# How large should a DAS cell be? Optimal period and the competition with c(2×8) on a model Ge(111) surface

A dimer–adatom–stacking-fault (DAS) reconstruction divides a (111) surface into triangles. In the model used here, the energies of dimers, corner holes and adatoms fix the period, while the energy of the stacking fault enters the contest with c(2×8). This tutorial derives the period twice, compares the best DAS cell with a c(2×8) adatom phase, and finds how in-plane stress changes the outcome.

## The cell and its energies

The N×N DAS cell is a rhombus with sides of $N=2n+1$ surface lattice spacings, where $n=1,2,3,\dots$ It contains $N^2$ cells of the unreconstructed 1×1 surface. Its short diagonal cuts it into two triangles, one of them with a stacking fault. The parts are:

- **Walls.** Two independent sides and the short diagonal give three walls per cell. Each wall carries $n$ dimers.
- **Corner hole.** The four corners of the rhombus are equivalent by translation, so there is one corner hole per cell.
- **Adatoms.** In each triangle they form a triangular array with rows of $n, n-1,\dots,1$ adatoms.

Four energies describe these parts:

| Symbol | Meaning |
|---|---|
| $f$ | fault energy per 1×1 cell of faulted area |
| $d$ | energy per dimer, including its share of wall |
| $c$ | energy per corner hole |
| $w$ | energy per adatom |

All are measured from the unreconstructed 1×1 surface, and atoms gained or lost are exchanged with the bulk crystal. A negative value lowers the surface energy. The fault is charged to half of the cell area, $N^2/2$ cells. A correction proportional to $N$ can be moved into $d$ and $c$, because $N=\tfrac23(3n)+1$: it amounts to a fixed share for each of the $3n$ dimers and a fixed share for the corner hole.

The result to be derived is the energy per 1×1 cell,

$$e(N)=A+\frac{B}{N}+\frac{C}{N^2},$$

$$A=\frac f2+\frac w4,\qquad B=\frac{3d}{2},\qquad C=c-\frac{3d}{2}-\frac w4,$$

and, for $B<0<C$, its minimum over real positive $N$:

$$N^*=\frac{2C}{|B|},\qquad e_{\min}=A-\frac{B^2}{4C}.$$

## Route 1: take the inventory and complete the square

**Step 1: count the parts.** Turn one triangular adatom array upside down and place it against the other. Together they fill a parallelogram of $n$ rows with $n+1$ adatoms each. The number of adatoms is therefore

$$n(n+1)=\frac{N^2-1}{4}.$$

The three walls hold $3n=3(N-1)/2$ dimers. For $N=7$ this gives twelve adatoms, nine dimers and one corner hole.

**Step 2: add the energies.** The energy of the whole cell is

$$G(N)=\frac{f N^2}{2}+\frac{3d(N-1)}{2}+c+\frac{w(N^2-1)}{4}.$$

Division by $N^2$ and collection of powers of $1/N$ gives the stated $A$, $B$ and $C$. The term $-3d/2$ in $C$ comes from the $-1$ in the dimer count, and $-w/4$ from the $-1$ in the adatom count.

**Step 3: find the minimum.** With $x=1/N$ the energy is a parabola in $x$. For $B<0<C$, completing the square yields

$$e=A-\frac{B^2}{4C}+C\left(\frac1N-\frac{|B|}{2C}\right)^2.$$

The square vanishes at $1/N=|B|/(2C)$, which gives $N^*$ and $e_{\min}$.

**Step 4: return to odd integers.** The best allowed period is the odd $N\ge3$ whose reciprocal lies closest to $1/N^*$. Periods $N$ and $N+2$ tie when $1/N^*$ is the mean of their reciprocals, that is, when $N^*$ equals

$$T(N)=\frac{N(N+2)}{N+1}.$$

The signs matter. If $B\ge0$ and $C>0$, $e$ falls towards $A$ as $N$ grows, and no finite period is optimal. If $B<0$ and $C\le0$, $e$ rises with $N$, and the smallest period, $N=3$, is best.

## Route 2: grow the cell and compare marginal with average energy

This route starts from the smallest cell and asks whether the next enlargement pays.

**Step 1: the smallest cell.** For $N=3$ each triangle has one adatom and each wall has one dimer. Hence

$$G(3)=\frac{9f}{2}+3d+c+2w.$$

**Step 2: one growth step.** Going from $N$ to $N+2$ adds $4(N+1)$ cells of area, half of them faulted. Each wall gains one dimer. Each triangular array gains a row of $n+1$ adatoms, so the two arrays together gain $2(n+1)=N+1$. No corner hole is added. The energy of the step is

$$\Delta G=2f(N+1)+3d+w(N+1).$$

**Step 3: sum the steps.** Write $\Delta G=4(N+1)A+2B$, with $A=f/2+w/4$ and $B=3d/2$. Since $4(N+1)=(N+2)^2-N^2$ and $2=(N+2)-N$, the sum telescopes:

$$G(N)=G(3)+A(N^2-9)+B(N-3).$$

The constant left over is

$$G(3)-9A-3B=c-\frac{3d}{2}-\frac w4=C.$$

So $G(N)=AN^2+BN+C$, with the same three coefficients as before.

**Step 4: decide whether to grow.** The new average $e(N+2)$ is the area-weighted mean of the old average $e(N)$ and the marginal energy $\Delta G/[4(N+1)]$. Growth lowers the average when the marginal energy is below it:

$$A+\frac{B}{2(N+1)}<A+\frac BN+\frac C{N^2}.$$

For $B<0<C$ this rearranges to

$$\frac{2C}{|B|}>\frac{N(N+2)}{N+1}=T(N).$$

Because $T(N)=N+1-1/(N+1)$ increases with $N$, growth pays up to one particular period and then stops paying. This selects the allowed period directly.

**Step 5: make the step small.** Extend $G$ to real $N$ and let the step shrink. The marginal energy per added cell becomes

$$\frac{dG}{d(N^2)}=A+\frac{B}{2N}.$$

The average minus this marginal energy is

$$\frac{B}{2N}+\frac{C}{N^2}=\frac{C}{N^2}\left(1-\frac{N}{N^*}\right),\qquad N^*=\frac{2C}{|B|}.$$

It is positive below $N^*$, where growth pays, and negative above it, where growth costs energy. Thus $N^*$ is the minimum. There the average equals the marginal energy, so

$$e_{\min}=A+\frac{B}{2N^*}=A-\frac{B^2}{4C}.$$

## What each route assumes

Both routes share these premises:

- Energies of parts add, and each part has the same energy at every period.
- All triangles have the same size, and half of the area is faulted.
- Energies alone decide; entropy is left out.

**Route 1** assumes a closed inventory valid for every $n$. It treats $1/N$ as a continuous variable and then picks the nearest allowed reciprocal.

**Route 2** assumes the contents of the $N=3$ cell and the rule for one growth step. Its comparison of neighbouring periods needs no continuous $N$; the formulas for $N^*$ and $e_{\min}$ do.

## When c(2×8) beats every DAS cell

The c(2×8) phase is modelled with two adatoms in a primitive cell of eight 1×1 cells, without fault, dimers or corner holes. If its adatoms have the same energy $w$ as those in the DAS cell, its energy per 1×1 cell is $w/4$. The excess energy of a DAS cell over it is

$$\Delta e(N)=\frac f2+\frac BN+\frac C{N^2}.$$

For $B<0<C$ the smallest possible excess is $f/2-B^2/(4C)$. Therefore c(2×8) beats every DAS period if

$$f>\frac{B^2}{2C}.$$

The fault energy does not enter $N^*$, but it does enter this contest. A well-defined optimal DAS period can therefore belong to a phase that loses.

### Worked model

For a model Ge(111) surface, take these assumed energies: $f$ = 0.06 eV, $d$ = −0.2 eV, $c$ = 0.5 eV and $w$ = −1.2 eV. They give $B$ = −0.300 eV and $C$ = 1.10 eV, hence $N^*$ = 7.33.

The tie values are $T(5)$ = 5.83 and $T(7)$ = 7.88. Since $N^*$ lies between them, 7×7 is the best DAS cell. The excess energies confirm this:

| Period $N$ | $\Delta e(N)$ in meV per 1×1 cell |
|---|---|
| 3 | 52.2 |
| 5 | 14.0 |
| 7 | 9.6 |
| 9 | 10.2 |
| 11 | 11.8 |

All entries are positive. The bound $B^2/(2C)$ = 40.9 meV is smaller than $f$, so c(2×8) wins over all other DAS periods as well.

### How much stronger must the dimers be?

Keep $f$, $c$ and $w$ fixed and make $d$ more negative. Setting $\Delta e(7)=0$ gives

$$d_7=-\frac{1}{9}\left(\frac{7^2f}{2}+c-\frac w4\right),$$

which is −0.252 eV in the model. To find where 5×5 replaces 7×7 as the best DAS cell, first write

$$N^*=2+\frac{4c-w}{3|d|}.$$

Setting $N^*=T(5)$ then gives $d$ = −0.278 eV. As the dimers strengthen, 7×7 thus overtakes c(2×8) before 5×5 overtakes 7×7.

## Strain: each part brings its own stress

Let $\varepsilon$ be an equal biaxial in-plane strain, positive in tension. Count energies per 1×1 cell of the unstrained lattice, and expand each to first order:

$$d(\varepsilon)=d+d'\varepsilon,$$

with the same form for $f$, $c$ and $w$. The bulk elastic energy at a given strain is common to all the phases and cancels.

The slopes measure stress. If $a$ is the unstrained area of a 1×1 cell and $\tau$ the mean in-plane surface stress relative to the unreconstructed surface, the slope of the surface energy per cell is $2a\tau$, because both in-plane directions do work. For the DAS surface,

$$2a\tau=A'+\frac{B'}N+\frac{C'}{N^2},$$

where $A'$, $B'$ and $C'$ follow from the slopes just as $A$, $B$ and $C$ follow from the energies. A part with a positive slope gains energy in tension and loses it in compression.

Differentiating the formula for $N^*$ at zero strain, with $d<0$, gives

$$\frac{dN^*}{d\varepsilon}=(N^*-2)\left(\frac{4c'-w'}{4c-w}-\frac{d'}{d}\right).$$

The slope $f'$ is absent: fault stress does not shift the optimum, though it does shift the contest with c(2×8).

For the model, assume slopes $f'$ = 1 eV, $d'$ = 4 eV, $c'$ = 2 eV and $w'$ = 2 eV per unit strain. Then $N^*$ changes at a rate of 1.17 per percent of strain. Compression therefore shortens the optimal period.

### Strain at which the winner changes

Setting the strained excess energy of the 7×7 cell to zero gives

$$\varepsilon_7=-\frac{f/2+B/7+C/7^2}{f'/2+B'/7+C'/7^2}.$$

In the model this is −0.758 %. At that strain $N^*$ = 6.57, still between $T(5)$ and $T(7)$. As a quotient of linear functions whose denominator does not vanish in this interval, $N^*$ changes monotonically on the way, so 7×7 remains the best DAS cell throughout. Up to this compression c(2×8) wins; just beyond it, 7×7 wins.

The minimum of the excess energy drops and moves to a shorter period when the surface is compressed from zero strain to $\varepsilon_7$ = −0.758 %. The two curves show $\Delta e$ for real $N$, with the zero-strain energies fixed at $f$ = 0.06 eV, $d$ = −0.2 eV, $c$ = 0.5 eV and $w$ = −1.2 eV and with the slopes assumed above; the points mark the allowed odd periods. At $\varepsilon_7$ the point for 7×7 lies on the zero line of c(2×8), while those for the other periods shown are still above it.

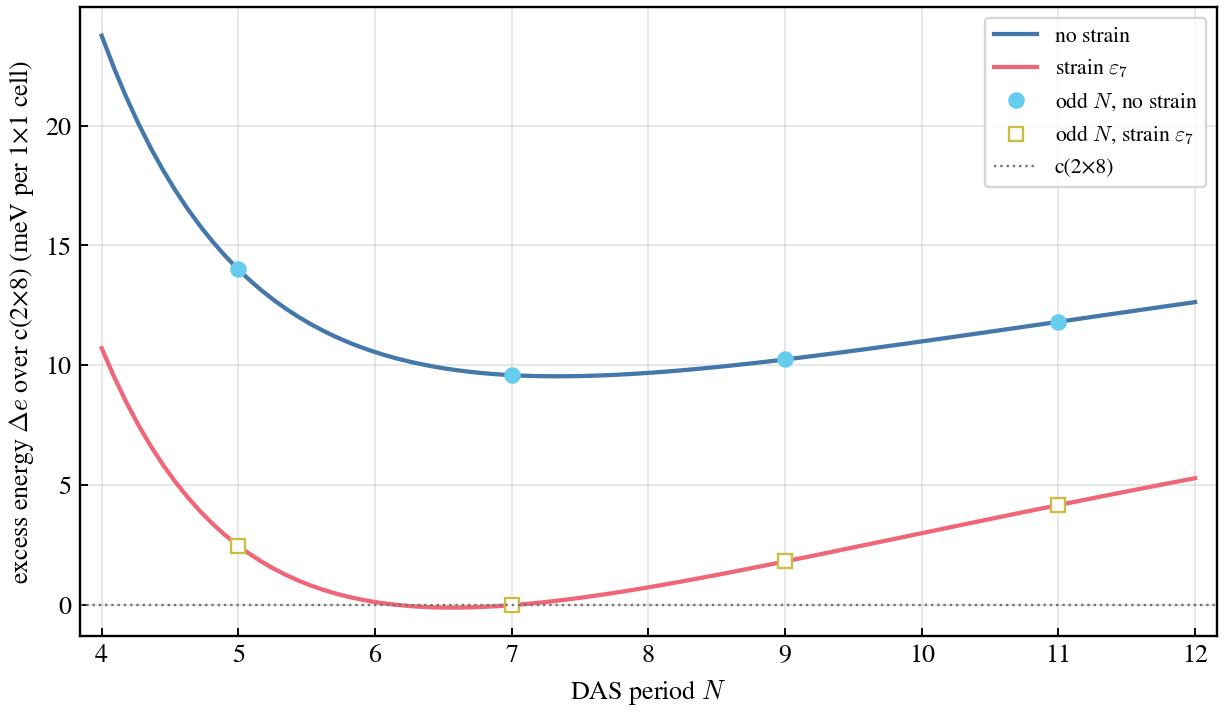

### Convert strain to film stress

Consider a cubic crystal layer with a (111) surface free of normal traction. Its elastic constants $C_{11}$, $C_{12}$ and $C_{44}$ are distinct from the coefficient $C$ above. Let $S=C_{11}+2C_{12}$, and let $\delta$ be the normal strain minus the in-plane strain. In the cubic axes:

- each diagonal strain is $\varepsilon+\delta/3$, with stress $S(\varepsilon+\delta/3)$;
- each off-diagonal tensor strain is $\delta/3$, with stress $2C_{44}\delta/3$.

The normal stress is the diagonal stress plus twice the off-diagonal stress. Setting it to zero gives

$$\delta=-\frac{3S\varepsilon}{S+4C_{44}}.$$

The in-plane stress is the diagonal stress minus the off-diagonal stress:

$$\sigma=M\varepsilon,\qquad M=\frac{6C_{44}S}{S+4C_{44}}.$$

The compiled values for Ge (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. They give $M$ = 183 GPa. Within linear elasticity, the model's change from c(2×8) to 7×7 then requires a compressive film stress of 1.39 GPa. This threshold rests on the assumed energies and slopes, so it belongs to the model surface.

## Calculation sequence

1. Form $B$ and $C$ from $d$, $c$ and $w$, and check that $B<0<C$.
2. Calculate $N^*=2C/|B|$ and select the odd period using $T(N)$.
3. Evaluate $\Delta e$ at that period. A positive value means that c(2×8) wins.
4. For a strained layer, find $\varepsilon=\sigma/M$, update all four energies, and repeat the first three steps.